The black line in (b) doesn't have to be vertical for the island to be in equilibrium. You treated its change with height as an unbalanced force, but the surface can't move inward unless the film it displaces goes somewhere else. Include that, and the line's slope gives you a quantity that isn't plotted: the capillary pressure $p$, the surface energy it costs to add unit volume of film.

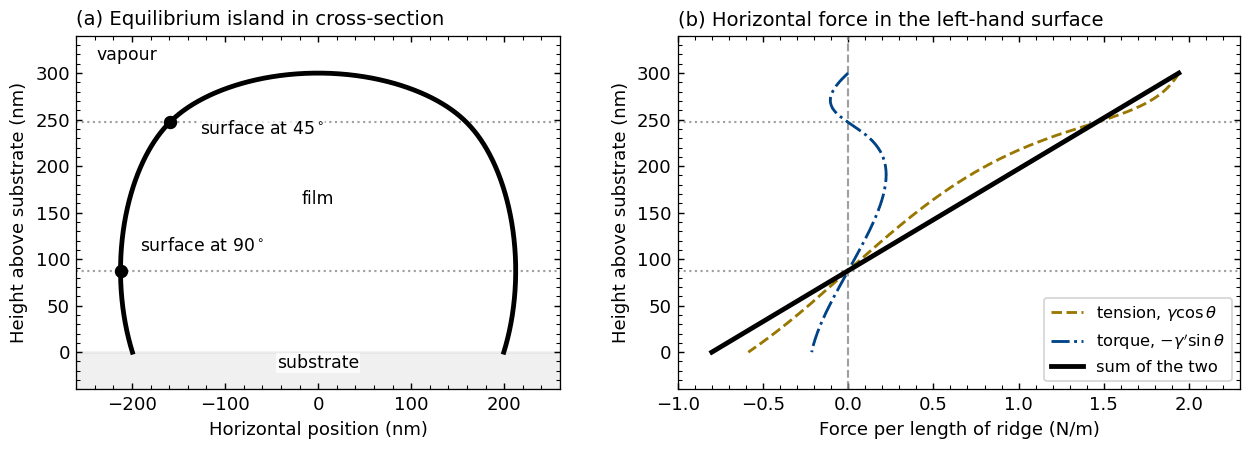

Take the strip of left-hand surface between the two dotted lines. The surface above pulls it right with the force $F$ read at the upper line, and the surface below pulls it left with the $F$ read at the lower one. Shift the strip left by a small $\delta x$, adding film behind it. Per length of ridge, the surface energy rises by $\Delta F\,\delta x$ and the added volume is $\Delta h\,\delta x$, where $\Delta h$ is the strip's height. So

$$p=\frac{\Delta F}{\Delta h}.$$

The lines are about 160 nm apart, and $F$ is zero at the lower one. Read the black line at the upper one and divide: you should get about 9 MPa, or 9 MJ per cubic metre of added film. Since height is on the vertical axis, a *steeper* black line would mean a lower $p$.

Now repeat the estimate with the olive curve. Over this strip it gives the same answer, because the torque is zero at both ends. Over a shorter strip it generally fails: between the dotted lines, olive runs to the left of black, and the blue torque supplies the difference. That torque arises because the surface energy $\gamma$ depends on the surface angle $\theta$ ($\gamma'=d\gamma/d\theta$), so turning the surface costs or releases energy. Only the sum gives the same $p$ at every height, which is what equilibrium demands: otherwise, moving film from one height to another would lower the energy.

This is a model of a long ridge with a smooth, fourfold surface energy and rough values for nickel on sapphire. In a solid island, $p$ tells you the energy cost of adding material; the mechanical stress inside is a separate quantity, set by surface stress and elastic strain.